# Wavelength-independent focus limit of a total-reflection mirror

## 1. Result, premises, conventions

A single mirror focuses a collimated monochromatic X-ray beam to a line. Its grazing angles $\theta$ extend from near zero up to the critical angle $\theta_c$. For a converging wave of constant amplitude, defined in section 6, the full width at half maximum (FWHM) of the focal intensity tends to

$$W=\frac{v_h}{\pi}\sqrt{\frac{\pi}{r_e n_e}},\qquad \frac{\sin v_h}{v_h}=\frac{1}{\sqrt2},\quad 0<v_h<\pi .$$

Here $n_e$ is the electron density of the coating and $r_e$ the classical electron radius. The numerical factor is $v_h/\pi=$ 0.4429. The wavelength $\lambda$ does not appear.

Premises:

- The coating electrons respond as free, non-relativistic charges driven by the average electric field. Absorption is set to zero.
- The coating is thick enough to act as a half-space, and its surface is smooth.
- The electric field is parallel to the generator lines of the mirror (s polarization), so one scalar field suffices.
- The mirror reflects each ray as a flat surface at the local grazing angle would. The wavelength is small against the distance from mirror to focus.
- The incident wave has flat phase fronts. Its intensity profile across the beam may be chosen.

Conventions: fields vary as $e^{-i\omega t}$, $k=2\pi/\lambda=\omega/c$, and $\theta$ is measured from the surface. SI units are used.

## 2. Refractive index

An electron of charge $-e$ and mass $m$ obeys $m\ddot{\xi}=-eE$. With $E\propto e^{-i\omega t}$,

$$\xi=\frac{eE}{m\omega^2}.$$

The polarization is $-n_e e\,\xi=-n_e e^2E/(m\omega^2)$. Dividing by $\varepsilon_0E$ gives the susceptibility, hence

$$n^2=1-\frac{n_e e^2}{\varepsilon_0 m\omega^2}.$$

Insert

$$r_e=\frac{e^2}{4\pi\varepsilon_0 mc^2},\qquad \omega=\frac{2\pi c}{\lambda}.$$

Then $e^2/(\varepsilon_0 m)=4\pi r_ec^2$, and

$$\boxed{\,1-n^2=\frac{r_e n_e\lambda^2}{\pi}\,}$$

The deviation from vacuum is proportional to $\lambda^2$. This power produces the cancellation in section 8.

## 3. Critical angle

Let $\zeta$ be the coordinate along the surface normal, positive on the vacuum side. The wave-vector component along the surface, $k\cos\theta$, is the same on both sides. The normal components are

$$k_\zeta=k\sin\theta,\qquad k_\zeta'^2=n^2k^2-k^2\cos^2\theta=k^2\left[\sin^2\theta-(1-n^2)\right].$$

The field in the coating is evanescent when $k_\zeta'^2<0$, that is, for $\theta<\theta_c$ with

$$\boxed{\,\sin\theta_c=\sqrt{1-n^2}=\lambda\sqrt{\frac{r_en_e}{\pi}}\,}$$

This requires $r_en_e\lambda^2/\pi<1$, so that $\theta_c<\pi/2$. No small-angle step has been made.

Multiplication by $k$ gives a combination that is free of $\lambda$:

$$k\sin\theta_c=2\sqrt{\pi r_en_e}\equiv K .$$

## 4. Reflected amplitude and phase

Vacuum field along the normal: $e^{-ik_\zeta\zeta}+r\,e^{ik_\zeta\zeta}$. Coating field: $t\,e^{-ik'_\zeta\zeta}$. For s polarization the field and its normal derivative are continuous at $\zeta=0$:

$$1+r=t,\qquad k_\zeta(1-r)=k'_\zeta t .$$

Elimination of $t$ gives

$$r=\frac{k_\zeta-k'_\zeta}{k_\zeta+k'_\zeta}.$$

Define $u=\sin\theta/\sin\theta_c$. For $0<u<1$, decay into the coating ($\zeta\to-\infty$) selects $k'_\zeta=iK\sqrt{1-u^2}$, while $k_\zeta=Ku$. Therefore

$$r=\frac{u-i\sqrt{1-u^2}}{u+i\sqrt{1-u^2}}=\left(u-i\sqrt{1-u^2}\right)^2=e^{-2i\arccos u}.$$

Two consequences:

- $|r|=1$. Every grazing angle below $\theta_c$ is reflected with full intensity.
- The phase depends on angle. Since $\arccos u=\pi/2-\arcsin u$, one has $r=-e^{2i\arcsin u}$. The mirror shape must compensate this phase for all partial waves to arrive in step.

## 5. Mirror shape and angular fan

### Parabola

Put the focus at the origin. The incident beam travels along $+p$, and $h$ is the height above the axis through the focus. A ray striking at grazing angle $\theta$ is turned by $2\theta$. If $\ell$ is the distance from the point of reflection to the focus, that point lies at

$$p=-\ell\cos2\theta,\qquad h=\ell\sin2\theta .$$

The path from the reference plane $p=0$ of the incident wave to the focus, counted with sign, is $p+\ell$. Require it to equal a constant $2f$:

$$\ell(1-\cos2\theta)=2\ell\sin^2\theta=2f\quad\Rightarrow\quad \ell=\frac{f}{\sin^2\theta}.$$

Consequently

$$p=2f-\frac{f}{\sin^2\theta},\qquad h=2f\cot\theta .$$

The law of reflection is satisfied, because

$$\frac{dh}{dp}=\frac{-2f/\sin^2\theta}{2f\cos\theta/\sin^3\theta}=-\tan\theta .$$

The surface is inclined by $\theta$ to the incident ray, which is then turned by $2\theta$, as assumed.

### Correction for the reflection phase

Displace the surface by a small distance $d(\theta)$ along its normal, toward the vacuum. The unit vectors of the incident and reflected rays have normal components $-\sin\theta$ and $+\sin\theta$. To first order in $d$, the path to the focus therefore changes by $-2d\sin\theta$, and the phase by $-2kd\sin\theta=-2uKd$. Choose

$$d=\frac{\arcsin u}{Ku}.$$

The combined phase factor is then

$$-e^{2i\arcsin u}\,e^{-2iKud}=-1$$

for every $u$. All partial waves arrive at the focus in phase. The displacement runs from $1/K$ at $u\to0$ to $\frac{\pi}{2}\,\frac{1}{K}$ at $u=1$. At a given $u$ it contains no wavelength.

### Numerical aperture

Grazing angles from 0 to $\theta_c$ produce ray directions from 0 to $2\theta_c$. The full opening angle of the fan is thus $2\theta_c$. Measured from the central direction of the fan, a ray has the angle

$$\chi=2\theta-\theta_c,\qquad -\theta_c<\chi<\theta_c .$$

The half-angle is $\theta_c$, and the numerical aperture in vacuum is

$$N=\sin\theta_c .$$

The doubling of the angle by reflection and the halving from full angle to half-angle cancel.

## 6. What constant amplitude means

Let $x$ be the coordinate through the focus, perpendicular to the central direction of the fan and to the generator lines. The focal field is a sum of plane waves. With $s=\sin\chi$,

$$E(x)=\int_{-N}^{N}a(s)\,e^{ikxs}\,ds .$$

"Constant amplitude" means $a(s)=a$: equal weight per unit transverse wave number. This premise fixes the factor $v_h/\pi$.

It also fixes the required profile of the collimated beam. Write the sum over angle, $a\,ds=B(\chi)\,d\chi$, so that $B=a\cos\chi$. At a distance $\ell\gg\lambda$ from the focus, the stationary-phase result for such a sum is a cylindrical wave of amplitude proportional to $B(\chi)/\sqrt{\ell}$. The power through the arc $\ell\,d\chi$ is then proportional to $|B|^2d\chi$.

Reflection conserves the power of each strip of the incident beam:

$$I_{\rm in}\,|dh|\propto|B|^2d\chi,\qquad |dh|=\frac{2f\,d\theta}{\sin^2\theta},\qquad d\chi=2\,d\theta .$$

Hence

$$I_{\rm in}\propto\sin^2\theta\,\cos^2(2\theta-\theta_c).$$

The incident intensity must fall toward small $\theta$, that is, toward large $h$. A beam of uniform intensity has a different angular weight and is treated in section 10.

## 7. Focal profile and its width

With constant $a$,

$$E(x)=a\int_{-N}^{N}e^{ikxs}\,ds=2aN\,\frac{\sin v}{v},\qquad v=kNx .$$

The normalized intensity is

$$\frac{I(x)}{I(0)}=\left(\frac{\sin v}{v}\right)^2 .$$

**One half-maximum point on each side.** The derivative of $\sin v/v$ is $(v\cos v-\sin v)/v^2$. Its numerator vanishes at $v=0$ and has derivative $-v\sin v<0$ on $(0,\pi)$. So $\sin v/v$ falls steadily from 1 to 0 on this interval. For $v\ge\pi$ the normalized intensity is at most $1/\pi^2<1/2$. There is therefore one positive solution of

$$\frac{\sin v_h}{v_h}=\frac1{\sqrt2},\qquad v_h=\text{1.3916} .$$

The half-maximum points are $x=\pm v_h/(kN)$, and

$$W=\frac{2v_h}{kN}=\frac{v_h}{\pi}\,\frac{\lambda}{N}.$$

## 8. The wavelength cancels

Insert $N=\sin\theta_c=\lambda\sqrt{r_en_e/\pi}$:

$$\boxed{\,W=\frac{v_h}{\pi}\sqrt{\frac{\pi}{r_en_e}}=\frac{v_h}{\sqrt{\pi r_en_e}}=\frac{2v_h}{K}\,}$$

A shorter wavelength would narrow the focus at fixed aperture. The largest aperture available by total reflection shrinks in the same proportion.

In transverse wave numbers: the focus is built from the interval $-K$ to $K$, and $K=2\sqrt{\pi r_en_e}$ is a property of the coating.

Scaling with density: $W\propto n_e^{-1/2}$. Four times the electron density halves the width.

## 9. In what sense this is a limit

Let the mirror cover $\theta_1\le\theta\le\theta_2$ with $0<\theta_1<\theta_2\le\theta_c$. The half-angle of the fan is $\theta_2-\theta_1$. With $x$ now perpendicular to the new central direction, and again with constant $a(s)$,

$$W'=\frac{v_h}{\pi}\,\frac{\lambda}{\sin(\theta_2-\theta_1)} .$$

Since $0<\theta_2-\theta_1<\theta_c<\pi/2$, it follows that $W'>W$.

The value $W$ is approached for $\theta_2=\theta_c$ and $\theta_1\to0$. In that limit the beam height $h=2f\cot\theta_1$ grows without bound. So $W$ is the greatest lower bound for single total reflection with constant amplitude, and a mirror of finite size stays above it.

The angular range must follow $\theta_c$ when the wavelength changes. For a mirror with fixed $\theta_1$ and $\theta_2$, the formula for $W'$ gives a width proportional to $\lambda$. The wavelength-independent quantity is the bound over mirrors designed for each wavelength.

## 10. Uniform incident beam

Now let $I_{\rm in}$ be constant across the beam, and let the mirror cover $\theta_c/2\le\theta\le\theta_c$. The shape correction of section 5 is retained. The power balance of section 6 gives $|B|^2\propto1/\sin^2\theta$.

To leading order in small $\theta_c$, one has $u=\theta/\theta_c$, $B\propto1/u$ and $k\theta_c=K$. Apart from a factor of modulus 1,

$$E(x)\propto\int_{1/2}^{1}\frac{e^{iXu}}{u}\,du,\qquad X=2xK .$$

Its squared modulus is

$$|E|^2\propto\int_{1/2}^{1}\!\int_{1/2}^{1}\frac{\cos[X(u-u')]}{uu'}\,du\,du' .$$

At $X=0$ this equals $(\ln2)^2$, its maximum. Because $|u-u'|\le1/2$, the argument of the cosine stays within $\pm\pi$ for $0<X<2\pi$. The integral therefore decreases with $X$ throughout this range. The half-maximum condition

$$\left|\int_{1/2}^{1}\frac{e^{iX_hu}}{u}\,du\right|^2=\frac{(\ln2)^2}{2}$$

has the solution $X_h=$ 5.601 there. The points $x=\pm\frac12\,\frac{X_h}{K}$ give

$$W_u=\frac{X_h}{K}=\frac{X_h}{2\sqrt{\pi r_en_e}} .$$

The beam profile and the angular range change the numerical factor. The scale $1/\sqrt{r_en_e}$ remains, because the lower angle was held at a fixed fraction of $\theta_c$.

## 11. Numerical illustration: metal-coated mirror at 20 keV

Take a model heavy-metal coating with an assumed density of 4500 free-responding electrons per nm³. The results below belong to this model.

**Wavelength and aperture.** At 20 keV,

$$\lambda=\frac{hc}{\hbar\omega}=\text{0.06199}\ \text{nm},\qquad \theta_c=\arcsin\!\left(\lambda\sqrt{\frac{r_en_e}{\pi}}\right)=\text{3.94}\ \text{mrad}.$$

The full fan opens by twice this angle, 7.88 mrad, and $N=$ 0.00394.

**Focus limit.** For constant amplitude,

$$W=\frac{v_h}{\pi}\sqrt{\frac{\pi}{r_en_e}}=\text{6.97}\ \text{nm}.$$

**Shape correction.** The displacement $d$ runs from 2.51 nm at vanishing grazing angle to 3.93 nm at $\theta_c$.

**Uniform beam.** With grazing angles from $\theta_c/2$ to $\theta_c$, the width is $W_u=$ 14.0 nm, larger than the limit $W$.

**Change of photon energy.** For the same electron density at 10 keV:

| Photon energy (keV) | $\lambda$ (nm) | $\theta_c$ (mrad) | $W$ (nm) |
|---|---|---|---|
| 20 | 0.06199 | 3.94 | 6.97 |
| 10 | 0.1240 | 7.88 | 6.97 |

The last column is evaluated from $(v_h/\pi)\lambda/\sin\theta_c$ in each row. Wavelength and aperture change together, and the focus limit of the model coating stays at 6.97 nm.

The plot below shows the focal width for constant amplitude against photon energy, at the fixed electron density of 4500 nm⁻³. The grazing angles used run from near zero up to the fixed $\theta_2$ given for each curve, or up to $\theta_c$ where that is smaller, with the shape corrected for each energy. Each width falls in proportion to $\lambda$ until $\theta_c$ has dropped to $\theta_2$, and from there on it stays at the common limit $W$.

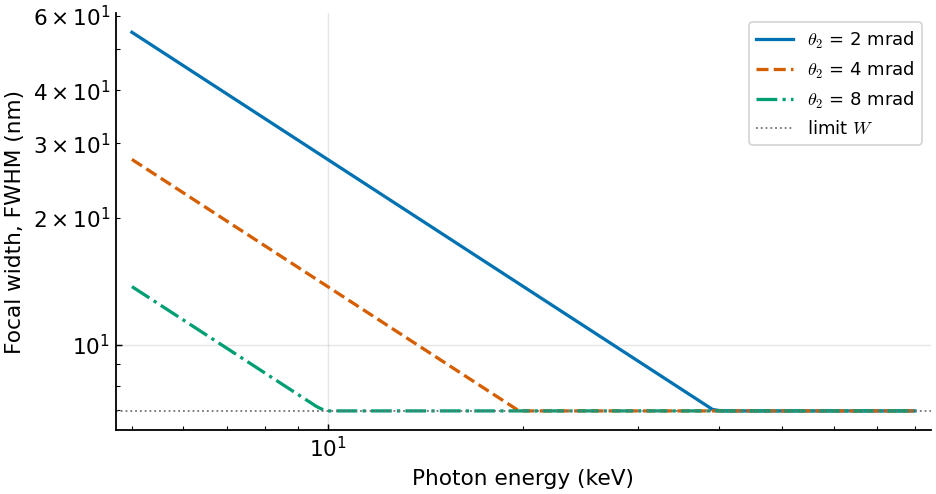

